Dear colleague,

Two ports at different temperatures drive the LC mode of your niobium resonator out of equilibrium, and its correlations then require more than a response function. The four components of the Keldysh Green's function contain both response and fluctuations, but one linear relation ties them together. I derive this relation first, then the rotation that makes the Green's function triangular, and finally the numbers for a model of your mode at 5 GHz.

\textbf{Definitions.} Let $a$ annihilate one quantum of the mode, with $[a,a^\dagger]=1$. Operators are in the Heisenberg picture, and $\langle\cdots\rangle$ is the average over the initial state. The contour $C$ runs from $t=-\infty$ to $t=+\infty$ on branch 1 and returns to $t=-\infty$ on branch 2. The symbol $T_C$ puts the operator that stands later on the contour to the left. The contour Green's function is
\begin{equation}
G(z,z')=-i\langle T_C\,a(z)a^\dagger(z')\rangle .
\label{def}
\end{equation}
I write $G^{ij}(t,t')$ when $z$ lies on branch $i$ at time $t$ and $z'$ on branch $j$ at time $t'$.

Every point of branch 2 is later on the contour than every point of branch 1. The mixed components therefore have a fixed operator order:
\begin{align}
G^{21}=G^{>}(t,t')&=-i\langle a(t)a^\dagger(t')\rangle,\\
G^{12}=G^{<}(t,t')&=-i\langle a^\dagger(t')a(t)\rangle .
\end{align}
On branch 1 the contour order is the time order, and on branch 2 it is the reverse. With the step function $\theta$ and the convention $\theta(0)=1/2$, this gives
\begin{align}
G^{11}=G^{T}&=\theta(t-t')G^{>}+\theta(t'-t)G^{<},\label{T}\\
G^{22}=G^{\bar T}&=\theta(t'-t)G^{>}+\theta(t-t')G^{<}.\label{Tbar}
\end{align}

\textbf{The linear relation.} For all times $\theta(t-t')+\theta(t'-t)=1$. Adding \eqref{T} and \eqref{Tbar} therefore gives
\begin{equation}
G^{T}+G^{\bar T}=G^{>}+G^{<}.
\label{sum}
\end{equation}

Up to a common factor, this is the one linear relation whose coefficients depend neither on the times nor on the state. To see this, suppose that
\begin{equation}
c_1G^{T}+c_2G^{\bar T}+c_3G^{>}+c_4G^{<}=0
\end{equation}
with such coefficients. Apply it to a free mode of frequency $\omega_a$ in a thermal state with mean occupation $n$. There $a(t)=a\,e^{-i\omega_a t}$, so $G^{>}$ and $G^{<}$ equal $-i\,e^{-i\omega_a(t-t')}$ times $n+1$ and $n$, respectively. For $t>t'$ the assumed relation becomes
\begin{equation}
(c_1+c_3)(n+1)+(c_2+c_4)n=0 .
\end{equation}
The case $n=0$ requires $c_1=-c_3$, and any $n>0$ then requires $c_2=-c_4$. For $t<t'$ the components $G^T$ and $G^{\bar T}$ exchange their roles, and the same argument gives $c_2=-c_3$ and $c_1=-c_4$. Hence $c_1=c_2=-c_3=-c_4$, which is \eqref{sum}. Three of the four components remain independent in this sense.

\textbf{Three convenient functions.} I define the retarded, advanced and Keldysh functions by
\begin{align}
G^{R}&=\theta(t-t')\,(G^{>}-G^{<}),\label{R}\\
G^{A}&=-\theta(t'-t)\,(G^{>}-G^{<}),\label{A}\\
G^{K}&=G^{>}+G^{<}.\label{K}
\end{align}
Subtracting \eqref{A} from \eqref{R}, and again using that the two step functions add to one, gives
\begin{equation}
G^{R}-G^{A}=G^{>}-G^{<}.
\label{diff}
\end{equation}
Inserting \eqref{T} shows that
\begin{equation}
G^{T}-G^{<}=\theta(t-t')G^{>}+[\theta(t'-t)-1]G^{<}=G^{R},
\label{RT}
\end{equation}
because the bracket equals $-\theta(t-t')$. In the same way,
\begin{equation}
G^{T}-G^{>}=[\theta(t-t')-1]G^{>}+\theta(t'-t)G^{<}=G^{A}.
\label{AT}
\end{equation}
The sum of \eqref{RT} and \eqref{AT} is $2G^T-G^K=G^R+G^A$. Together with \eqref{sum}, \eqref{K} and \eqref{diff}, it allows us to recover all four components:
\begin{align}
G^{>}&=\tfrac12(G^K+G^R-G^A), & G^{<}&=\tfrac12(G^K-G^R+G^A),\label{back1}\\
G^{T}&=\tfrac12(G^K+G^R+G^A), & G^{\bar T}&=\tfrac12(G^K-G^R-G^A).\label{back2}
\end{align}

\textbf{The rotation.} Arrange the components in a matrix and introduce
\begin{equation}
\hat G=\begin{pmatrix}G^{T}&G^{<}\\G^{>}&G^{\bar T}\end{pmatrix},\quad
\tau_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad
\mathsf L=\frac1{\sqrt2}\begin{pmatrix}1&-1\\1&1\end{pmatrix}.
\end{equation}
The matrix $\mathsf L$ is real and its rows are orthonormal, so $\mathsf L^\dagger\mathsf L=\mathsf L\mathsf L^\dagger=1$. The Larkin--Ovchinnikov rotation is $\bar G=\mathsf L\tau_3\hat G\mathsf L^\dagger$. Multiplication by $\tau_3$ reverses the sign of the second row of $\hat G$. Multiplication by $\mathsf L$ from the left then gives
\begin{equation}
\mathsf L\tau_3\hat G=\frac1{\sqrt2}
\begin{pmatrix}G^T+G^>&G^<+G^{\bar T}\\G^T-G^>&G^<-G^{\bar T}\end{pmatrix}.
\end{equation}
Multiplication by $\mathsf L^\dagger$ from the right puts the difference of the two columns in the first column and their sum in the second, each with a factor $1/\sqrt2$:
\begin{equation}
\bar G=\frac12\begin{pmatrix}
G^T+G^>-G^<-G^{\bar T}&G^T+G^>+G^<+G^{\bar T}\\
G^T-G^>-G^<+G^{\bar T}&G^T-G^>+G^<-G^{\bar T}
\end{pmatrix}.
\label{full}
\end{equation}
The lower left entry vanishes by \eqref{sum}. The upper right entry is $G^K$, again by \eqref{sum}. By \eqref{back2}, $G^T-G^{\bar T}=G^R+G^A$. Adding or subtracting $G^>-G^<=G^R-G^A$ turns the diagonal entries into $G^R$ and $G^A$. Thus
\begin{equation}
\mathsf L\tau_3\hat G\mathsf L^\dagger=\begin{pmatrix}G^R&G^K\\0&G^A\end{pmatrix}.
\label{tri}
\end{equation}

The lower left entry of \eqref{full} is half the difference between the two sides of \eqref{sum}. A contour function therefore has a triangular rotated matrix precisely when its components obey the linear relation. For any such function $X$ I use the names $X^R$, $X^K$ and $X^A$ for the entries of $\bar X$.

\textbf{Products.} Let $X$ and $Y$ be two contour functions that obey the linear relation, and let
\begin{equation}
Z(z,z')=\int_C dz_1\,X(z,z_1)Y(z_1,z').
\end{equation}
On branch 2 the contour runs against the time, so $dz_1=-dt_1$ there. In components this means $\hat Z=\hat X\tau_3\hat Y$, where integration over the intermediate time is part of the product. Inserting $\mathsf L^\dagger\mathsf L=1$ gives
\begin{equation}
\bar Z=\mathsf L\tau_3\hat X\tau_3\hat Y\mathsf L^\dagger
=(\mathsf L\tau_3\hat X\mathsf L^\dagger)(\mathsf L\tau_3\hat Y\mathsf L^\dagger)=\bar X\bar Y .
\end{equation}
The factor $\tau_3$ in the rotation thus absorbs the sign of the return branch. Multiplying the triangular matrices yields
\begin{equation}
\bar Z=\begin{pmatrix}X^RY^R&X^RY^K+X^KY^A\\0&X^AY^A\end{pmatrix}.
\label{prod}
\end{equation}
The product is triangular, so $Z$ obeys the linear relation as well.

\textbf{Inverses.} The unit of the contour product is the contour delta function, defined by $\int_C dz'\,\delta_C(z,z')f(z')=f(z)$. Because of the sign on branch 2, its component matrix is $\tau_3\,\delta(t-t')$. Its rotated form is $\mathsf L\tau_3\tau_3\mathsf L^\dagger\,\delta(t-t')$, which is the unit matrix times $\delta(t-t')$. An inverse on the contour is therefore an ordinary inverse of the rotated matrix. If $X^R$ and $X^A$ have inverses, then
\begin{equation}
\bar X^{-1}=\begin{pmatrix}(X^R)^{-1}&-(X^R)^{-1}X^K(X^A)^{-1}\\0&(X^A)^{-1}\end{pmatrix}.
\label{inv}
\end{equation}
To verify this, multiply by $\bar X$ from the left. The diagonal entries become one, and the upper right entry becomes $-X^K(X^A)^{-1}+X^K(X^A)^{-1}=0$. Multiplication from the right gives $(X^R)^{-1}X^K-(X^R)^{-1}X^K=0$ in that entry. A two-sided inverse is unique, so inversion preserves the triangular form.

\textbf{A mode with two ports.} I now model your resonator as one oscillator coupled linearly to two ports $j=1,2$, each a continuum of oscillators $b_k$:
\begin{equation}
\frac H\hbar=\omega_a a^\dagger a+\sum_{j}\sum_{k\in j}\left(\omega_kb_k^\dagger b_k+\lambda_ka^\dagger b_k+\lambda_k^*b_k^\dagger a\right).
\end{equation}
In the distant past the state is a product of thermal states. Port $j$ has temperature $T_j$, and the mode has some finite occupation $n_a$. I consider the steady state, in which all functions depend on $t-t'$. Their Fourier transform is $G(\omega)=\int dt\,e^{i\omega t}G(t)$, which turns time convolutions into ordinary products.

The Hamiltonian is quadratic and the initial state is Gaussian, so Wick's theorem applies. Between two events on the mode, a quantum travels through one port oscillator, which gives Dyson's equation on the contour. In rotated form it reads
\begin{equation}
\bar G=\bar G_0+\bar G_0\bar\Sigma\bar G,\qquad
\bar\Sigma=\sum_j\sum_{k\in j}|\lambda_k|^2\bar D_k ,
\label{dyson}
\end{equation}
where $G_0$ and $D_k$ are the free functions of the mode and of port oscillator $k$. Multiplying by $\bar G_0^{-1}$ from the left and by $\bar G^{-1}$ from the right gives $\bar G^{-1}=\bar G_0^{-1}-\bar\Sigma$.

For a free port oscillator, $D_k^R(t)=-i\theta(t)e^{-i\omega_kt}$ and $D_k^K(t)=-i(2n_k+1)e^{-i\omega_kt}$, where $n_k$ is its thermal occupation. Their transforms are
\begin{equation}
D_k^R=\frac1{\omega-\omega_k+i0^+},\qquad
D_k^K=-2\pi i\,(2n_k+1)\,\delta(\omega-\omega_k).
\end{equation}
Define the port rates $\kappa_j=2\pi\sum_{k\in j}|\lambda_k|^2\delta(\omega-\omega_k)$ and their sum $\kappa=\kappa_1+\kappa_2>0$. The imaginary part of $1/(x+i0^+)$ is $-\pi\delta(x)$, so
\begin{equation}
\Sigma^R=\Delta-\frac{i\kappa}2,\qquad
\Sigma^K=-i\sum_j\kappa_j(2n_j+1),\qquad
n_j=\frac1{e^{\hbar\omega/k_BT_j}-1}.
\end{equation}
I take the real shift $\Delta$ and the rates $\kappa_j$ as constant over the frequencies used below, and write $\omega_0=\omega_a+\Delta$ and $\delta=\omega-\omega_0$.

The free mode needs a small damping $\eta>0$ that tends to zero at the end. With it,
\begin{equation}
G_0^R=\frac1{\omega-\omega_a+i\eta},\qquad
G_0^K=-i(2n_a+1)\frac{2\eta}{(\omega-\omega_a)^2+\eta^2}.
\end{equation}
By \eqref{inv}, the upper right entry of $\bar G_0^{-1}$ is $2i\eta(2n_a+1)$, which vanishes for $\eta\to0$. The initial occupation $n_a$ therefore drops out, and
\begin{equation}
\bar G^{-1}=\begin{pmatrix}\delta+i\kappa/2&-\Sigma^K\\0&\delta-i\kappa/2\end{pmatrix}.
\end{equation}
Applying \eqref{inv} once more, we find
\begin{equation}
G^R=\frac1{\delta+i\kappa/2},\qquad
G^A=\frac1{\delta-i\kappa/2},\qquad
G^K=G^R\Sigma^KG^A .
\end{equation}
With the weighted occupation $N=(\kappa_1n_1+\kappa_2n_2)/\kappa$, the Keldysh function and the spectral difference are
\begin{equation}
G^K=\frac{-i\kappa(2N+1)}{\delta^2+\kappa^2/4},\qquad
G^R-G^A=\frac{-i\kappa}{\delta^2+\kappa^2/4}.
\label{GK}
\end{equation}
Their ratio is $2N+1$. The port temperatures enter through $G^K$, while $G^R$ and $G^A$ do not contain them. Equations \eqref{back1} and \eqref{back2} now give the four contour components:
\begin{align}
G^{>}&=\frac{-i\kappa(N+1)}{\delta^2+\kappa^2/4}, &
G^{<}&=\frac{-i\kappa N}{\delta^2+\kappa^2/4},\\
G^{T}&=\frac{\delta-i\kappa(N+\frac12)}{\delta^2+\kappa^2/4}, &
G^{\bar T}&=\frac{-\delta-i\kappa(N+\frac12)}{\delta^2+\kappa^2/4}.
\end{align}

\textbf{Numbers for the mode.} Take $\omega_0/2\pi=5$ GHz. The other parameters are assumed: port rates $\kappa_1/2\pi=0.8$ MHz and $\kappa_2/2\pi=0.2$ MHz, port temperatures $T_1=60$ mK and $T_2=1000$ mK, and a detuning $\delta/2\pi=0.3$ MHz. The thermal occupations at the frequency $\omega$ are $n_1=0.0187$ and $n_2=3.69$, so the weighted occupation is $N=0.752$.

Multiplied by $\kappa$, the components are dimensionless:
\begin{align}
\kappa G^{>}&=-5.154\,i, &
\kappa G^{<}&=-2.213\,i,\\
\kappa G^{T}&=0.882-3.683\,i, &
\kappa G^{\bar T}&=-0.882-3.683\,i .
\end{align}
The real parts of $G^T$ and $G^{\bar T}$ cancel in their sum. Both sides of \eqref{sum} then equal $\kappa G^K=-7.367\,i$. The rotated matrix also contains $\kappa G^R=0.882-1.471\,i$ and its complex conjugate $\kappa G^A$. To restore units, multiply these values by $1/\kappa=159$ ns.

The plot below shows the four components against the detuning, for $\omega_0/2\pi=5$ GHz, port rates $\kappa_1/2\pi=0.8$ MHz and $\kappa_2/2\pi=0.2$ MHz, and port temperatures $T_1=60$ mK and $T_2=1000$ mK. The real parts of $G^T$ and $G^{\bar T}$ are opposite at every detuning, while their common imaginary part lies halfway between those of $G^{>}$ and $G^{<}$, as \eqref{sum} requires.

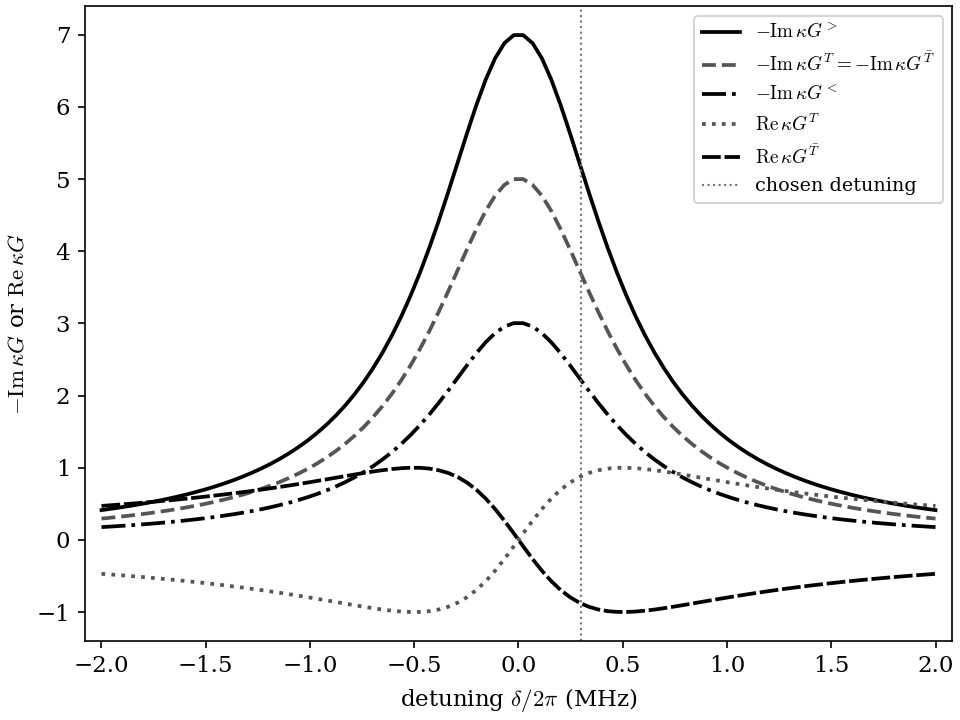

An equilibrium mode with the same ratio $G^K/(G^R-G^A)$ at this frequency would have a temperature $T_*$ defined by $N=1/(e^{\hbar\omega/k_BT_*}-1)$. Solving for the temperature gives
\begin{equation}
T_*=\frac{\hbar\omega}{k_B\ln(1+1/N)}=284\ \text{mK}.
\end{equation}
In this model the mode at the chosen frequency thus has an effective temperature between those of its two ports.